Thermochemical cycle for the weakening of surface binding by modification

A surface atom M that carries n modifier atoms X can leave the solid as the gaseous molecule MXₙ. The energy this takes follows from three other energies:

E_des = E_O + n E_X − D_at

Here E_O is the energy to remove the bare atom M, E_X is the mean binding energy of one X to the surface, and D_at is the atomisation energy of gaseous MXₙ. Modification weakens the binding, E_des < E_O, if and only if D_at/n > E_X. This page derives both statements, finds the range of E_X in which the product is weakened but still bound, and works through a model of GeCl₂ leaving chlorinated germanium.

1. States, definitions and premises

S is the solid after M and its n atoms X have gone. Two further surface states are built from it:

S:M     the solid with the bare atom M in place
S:MXₙ   the solid with M in place and n atoms X bound

Other X atoms may sit elsewhere on the surface. They are then part of S and are present in all three states.

U(...) denotes the energy of a state. The premises are:

(a) Each surface state is in its relaxed state of lowest energy for its composition and bonding arrangement, and the same S, S:M and S:MXₙ are used throughout.
(b) Gas particles are isolated, at rest and in their ground states.
(c) All energies follow one convention: either all contain zero-point vibrational energy or none does.

The four energies are defined as costs, final state minus initial state:

Removal of the bare atom, S:M → S + M(gas):
E_O = U(S) + U(M) − U(S:M)   (1)

Removal of all X as free atoms, S:MXₙ → S:M + n X(gas):
n E_X = U(S:M) + n U(X) − U(S:MXₙ)   (2)

Atomisation of the product, MXₙ(gas) → M(gas) + n X(gas):
D_at = U(M) + n U(X) − U(MXₙ)   (3)

Desorption of the product, S:MXₙ → S + MXₙ(gas):
E_des = U(S) + U(MXₙ) − U(S:MXₙ)   (4)

A positive value means that energy must be supplied. E_des is the energy difference between two end states. The height of the barrier between them is treated in section 8.

2. The cycle

The desorption can be replaced by a detour with the same start and the same end.

Step 1. Take the n atoms X off the surface. The cost is n E_X, and S:M + n X(gas) remains.
Step 2. Take the bare atom M off. The cost is E_O, and S + M(gas) + n X(gas) remains.
Step 3. Join M and the n atoms X in the gas. This is atomisation run backwards, so the cost is −D_at, and S + MXₙ(gas) remains.

To check that the detour closes, add the right-hand sides of (1) and (2) and subtract that of (3):

E_O + n E_X − D_at
= U(S) + U(M) − U(S:M)
+ U(S:M) + n U(X) − U(S:MXₙ)
− U(M) − n U(X) + U(MXₙ)

U(S:M) appears once with each sign and cancels. So do U(M) and n U(X). What remains is

U(S) + U(MXₙ) − U(S:MXₙ),

which is E_des by (4). Hence

E_des = E_O + n E_X − D_at   (5)

The derivation has used no model of bonding. It needs the intermediate state S:M to be the same in (1) and (2), and the free atoms to be the same in (1), (2) and (3). If E_O belonged to one kind of site and E_X to another, U(S:M) would not cancel.

3. The condition for weakening

Define the weakening W as the drop in removal energy caused by modification:

W = E_O − E_des

Inserting (5) gives

W = D_at − n E_X   (6)

E_O has dropped out. Whether modification weakens the binding therefore depends on the energy released when the X atoms bind to a free atom M, compared with the energy released when they bind to M in the surface.

Since n is positive, dividing by n keeps the direction of an inequality:

W > 0 if and only if D_at/n > E_X   (7)

D_at/n is the mean bond energy in the gaseous product. If it equals E_X, modification leaves the removal energy unchanged. If it is smaller than E_X, modification strengthens the binding.

4. E_X is a mean over all n atoms

The X atoms can be removed one at a time. Let e_j be the cost of taking one X from S:MXⱼ, which leaves S:MXⱼ₋₁:

e_j = U(S:MXⱼ₋₁) + U(X) − U(S:MXⱼ)

Sum over j from 1 to n. Each intermediate surface energy occurs once with a plus sign and once with a minus sign, so the two end members and n free atoms are left:

e_1 + e_2 + ... + e_n = U(S:M) + n U(X) − U(S:MXₙ) = n E_X   (8)

So E_X is the arithmetic mean of the stepwise energies. The atom that leaves first from the fully modified site costs e_n, which may differ from the mean. Putting e_n in place of E_X in (5) shifts the result by n(e_n − E_X).

5. Free atoms or molecules as the reference for X

Binding energies are sometimes stated relative to the molecule X₂. Let D₂ be the energy to split one X₂ into two free atoms. Half a molecule lies D₂/2 below one free atom, so with this reference

E_X′ = E_X − D₂/2
D_at′ = D_at − n D₂/2

The weakening becomes

D_at′ − n E_X′ = D_at − n D₂/2 − n E_X + n D₂/2 = D_at − n E_X

W and E_des are thus independent of the reference, provided that both quantities use the same one. Combining E_X′ with D_at would make E_des too low by n D₂/2.

6. What E_X contains: a pair-bond model

E_X is a net binding energy. It equals the energy of an M–X bond at the surface if attaching X changes nothing else. A model with additive bonds shows what happens when attachment also breaks bonds between M and the solid.

Premises of the model: the bare atom M has z bonds to the solid, each of energy ε. Attaching the n atoms X breaks q of them, with 0 ≤ q ≤ z. Each M–X bond has energy b_s at the surface and b_g in the gaseous product. Nothing else contributes.

Take the separated state S + M(gas) + n X(gas) as the zero of energy. The other states then lie at

S:M + n X(gas)    −zε
S:MXₙ             −(z − q)ε − n b_s
S + MXₙ(gas)      −n b_g

Definitions (1) to (4) give

E_O = zε
n E_X = n b_s − qε
D_at = n b_g
E_des = (z − q)ε + n(b_s − b_g)

The first three, put into (5), reproduce the fourth. The weakening is

W = qε + n(b_g − b_s)   (9)

It has two sources. The first is the q bonds to the solid that modification has already broken. The second is any gain in M–X bond energy on going from the surface to the gas. If b_s = b_g, the second source vanishes and W = qε. Condition (7) still holds in that case, because E_X = b_s − qε/n lies below b_g whenever q > 0.

Setting E_X equal to the bond energy b_s would miss the first source and make E_des too high by qε.

7. Weakened but still bound

For etching in two separate steps, the modified layer should stay in place during modification and leave more easily than the bare solid during removal. In terms of energies this asks for

0 < E_des < E_O

The right-hand inequality is (7), so E_X < D_at/n. For the left-hand one, (5) gives

E_O + n E_X − D_at > 0, hence E_X > (D_at − E_O)/n

Together:

(D_at − E_O)/n < E_X < D_at/n   (10)

The width of this window is the difference of its edges, E_O/n. There are three regimes:

E_X below the window: E_des < 0. The separated product has a lower energy than the modified surface.
E_X inside the window: the product is bound, but less strongly than the bare atom.
E_X above the window: the product is bound more strongly than the bare atom.

The position inside the window has a direct meaning. From (5), E_des = n[E_X − (D_at − E_O)/n]. Dividing by E_O shows that the distance of E_X from the lower edge, as a fraction of the width, equals E_des/E_O.

The modified site can also lose X without losing M. Two such losses can be compared with desorption of the product.

Loss of one atom X costs e_n. From (5) and (8),

E_des − e_n = E_O + (e_1 + ... + e_(n−1)) − D_at   (11)

Product desorption costs less than this loss if the right-hand side is negative.

For n = 2, loss of both atoms as a molecule X₂ costs 2E_X − D₂. Subtracting this from (5) gives

E_des − (2E_X − D₂) = E_O + D₂ − D_at   (12)

E_X has cancelled. The right-hand side is the energy of the reaction S:M + X₂(gas) → S + MX₂(gas). Product desorption therefore costs less than loss of X₂ if and only if this reaction releases energy.

8. From energies to rates

A path from S:MXₙ to the separated product ends at a height E_des above its start. Its highest point is at least as high as its end, so the barrier is

A_m = E_des + B_m, with B_m ≥ 0

B_m is the barrier seen by a product molecule that returns to the surface. For the bare atom, likewise, A_b = E_O + B_b with B_b ≥ 0.

Take as a premise that each departure is a first-order process with rate constant k = ν exp(−A/(k_B T)), where k_B is the Boltzmann constant, T the temperature and ν a prefactor. The ratio of the two rate constants is

k_m/k_b = (ν_m/ν_b) exp[(W − B_m + B_b)/(k_B T)]

The barrier is lowered if W > B_m − B_b. A positive W alone does not ensure this when the returning molecule meets a large barrier.

Now add two premises: neither particle meets a barrier on return, B_m = B_b = 0, and the prefactors are equal, ν_m = ν_b = ν. Then

k_m/k_b = exp[W/(k_B T)]   (13)

For constant W, the logarithm of this ratio is a straight line in 1/(k_B T) with slope W.

A site with rate constant k is still occupied after time t with probability exp(−kt), so it empties between t and t + dt with probability k exp(−kt) dt. The mean residence time is the integral of t k exp(−kt) over t from 0 to infinity, which is 1/k.

9. Enthalpies in place of energies

At a temperature T and constant pressure, the same cycle can be written with enthalpies. Replace each ground-state energy U by the mean thermal energy at T. The cancellation in section 2 is unaffected, because it depends on which terms occur and not on their values.

Treat the gases as ideal and set the volume of the solid to zero. Each gas particle then adds k_B T to the enthalpy. The net number of gas particles produced is:

removal of bare M          1
removal of n atoms X       n
atomisation of MXₙ         n
desorption of MXₙ          1

The cycle requires 1 + n − n = 1, which is satisfied. In W = D_at − n E_X the pressure–volume terms are n k_B T − n k_B T = 0. They raise E_O and E_des equally and leave the weakening unchanged.

10. Numerical illustration: GeCl₂ leaving chlorinated germanium

Here M is Ge, X is Cl and n = 2. The energies below are assumed, round parameters of a model, so the results describe the model and are not measured properties of germanium. The surface energies refer to one site, and all the energies follow one convention for zero-point energy.

Assumed removal energy of bare Ge: E_O = 3.8 eV
Assumed cost of taking Cl from S:GeCl: e_1 = 3.5 eV
Assumed cost of taking the first Cl from S:GeCl₂: e_2 = 2.9 eV
Assumed atomisation energy of gaseous GeCl₂: D_at = 8.1 eV
Assumed dissociation energy of Cl₂: D₂ = 2.5 eV

Mean binding energy. By (8), E_X = (e_1 + e_2)/2 = 3.20 eV.

Desorption energy. By (5),

E_des = E_O + 2E_X − D_at = 3.8 + 6.40 − 8.1 = 2.10 eV

Check by energy levels. With S + Ge(gas) + 2 Cl(gas) as zero, the states lie at

S:Ge + 2 Cl(gas)    −3.8 eV
S:GeCl + Cl(gas)    −7.30 eV
S:GeCl₂             −10.2 eV
S + GeCl₂(gas)      −8.1 eV

The step from the third level up to the fourth is 2.10 eV, in agreement with (5).

Weakening. The mean bond energy in the product is D_at/2 = 4.05 eV, which exceeds E_X. By (7) chlorination weakens the binding, and by (6) the amount is W = 1.70 eV.

Window. By (10), a weakened but still bound product needs E_X between 2.15 eV and 4.05 eV. The model value lies inside. Its distance from the lower edge is a fraction 0.553 of the width, equal to E_des/E_O.

How does the desorption energy change across this window? The plot shows E_des from (5) against E_X, with E_O = 3.8 eV and D_at = 8.1 eV held fixed. The line crosses zero at the lower edge of the window and reaches E_O at the upper edge, and the model value of E_X lies between these two crossings.

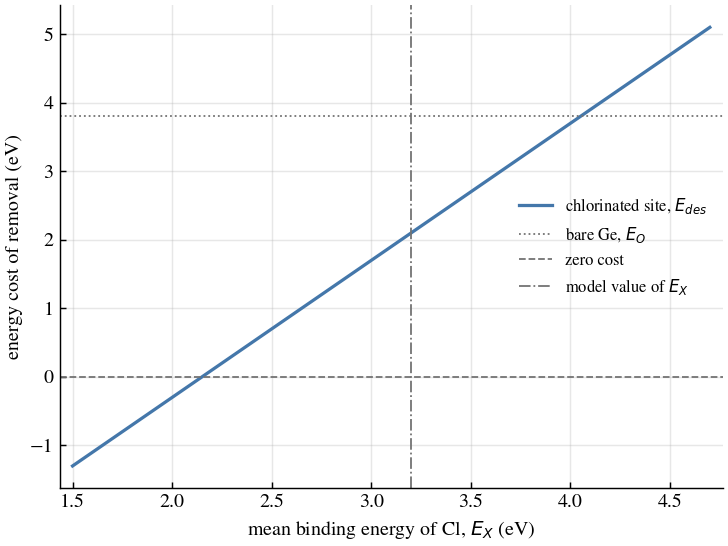

Effect of a wrong binding energy. Using e_2 in place of the mean E_X would give 1.50 eV for the desorption energy, too low by 0.600 eV.

Competing losses. Taking off one Cl atom costs e_2 = 2.9 eV, and taking off both as Cl₂ costs 2E_X − D₂ = 3.90 eV. Both exceed E_des, so desorption of GeCl₂ has the lowest energy cost of the three.

Sensitivity. Suppose that E_O, e_1, e_2 and D_at may each be wrong by up to an assumed 0.2 eV. W depends on three of them, each with a factor of 1 or −1, so it changes by at most 0.600 eV. E_des depends on all four and changes by at most 0.800 eV. Both shifts are smaller than the quantities they affect, so the model product remains weakened and remains bound.

Rates. Take T = 750 K, an assumed common prefactor ν = 10¹³ s⁻¹, and no barrier on return. By section 8 the mean residence times are

GeCl₂ on the chlorinated site: 1/k_m = 12.9 s
Ge on the bare site: 1/k_b = 3.43 × 10¹² s

Their ratio is exp[W/(k_B T)] = 2.65 × 10¹¹. In this model, chlorination lowers the removal energy from 3.8 eV to 2.10 eV and speeds up the departure of a germanium atom by that factor.